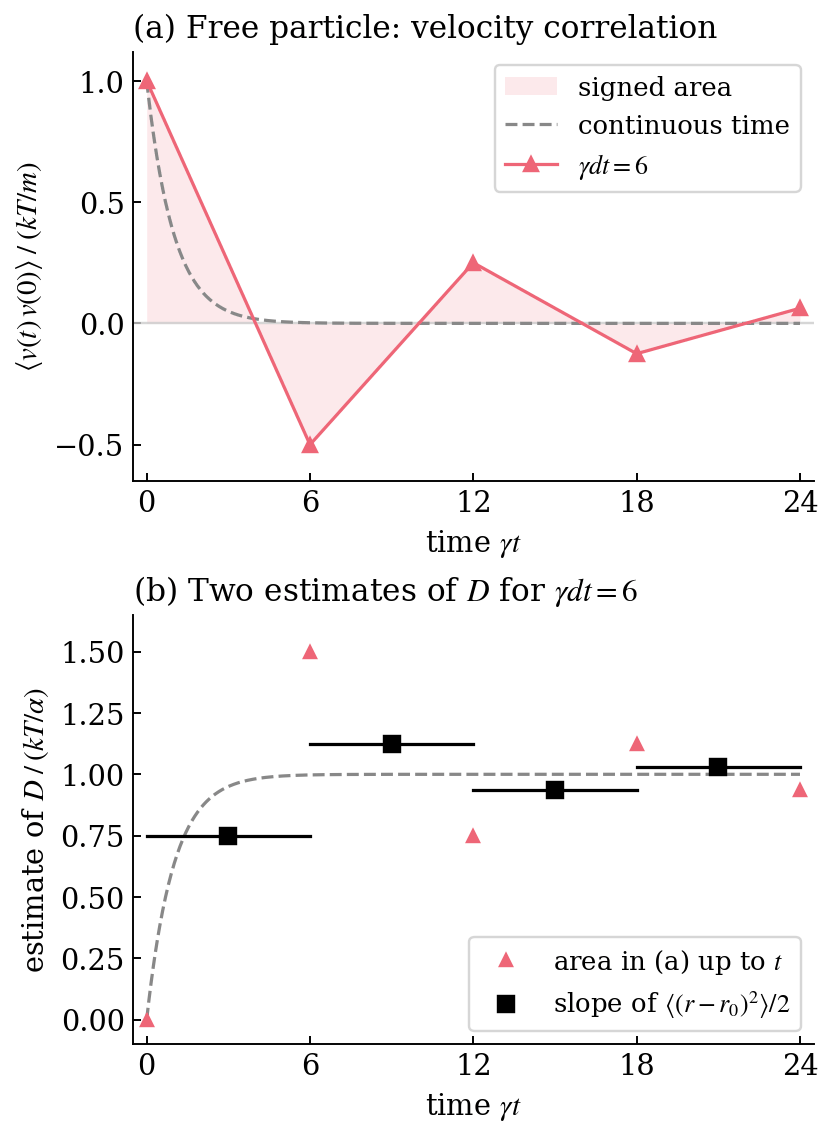

Cover the legend of (b). A force-free particle follows a discretised Langevin equation from a thermal start, with friction rate $\gamma$ and time step $dt$. One marker set is the running area under the joined points in (a); the other is the slope of half the mean square displacement over each step. Which is which, and how can you construct one set from the other?

**Line of reasoning**

Read the first two points in (a), average them and multiply by the step, 6. The signed area is 1.5, and only one set in (b) has a marker at that height: the triangles are the area.

The squares are therefore the slopes. Now join neighbouring triangles with a ruler: each square sits at the midpoint of the join. In continuous time, the slope at $t$ equals the velocity correlation integrated up to $t$. Here each displacement is $dt$ times the mean of the two end velocities, so the slope over a step is the mean of the areas at its two ends.

Successive areas fall on opposite sides of 1, so this averaging cancels much of their error. Both sets close in on the same diffusion coefficient, $D = kT/\alpha$ with $\alpha = m\gamma$, although the sign changes in (a) come from the large step: the dashed curve has none.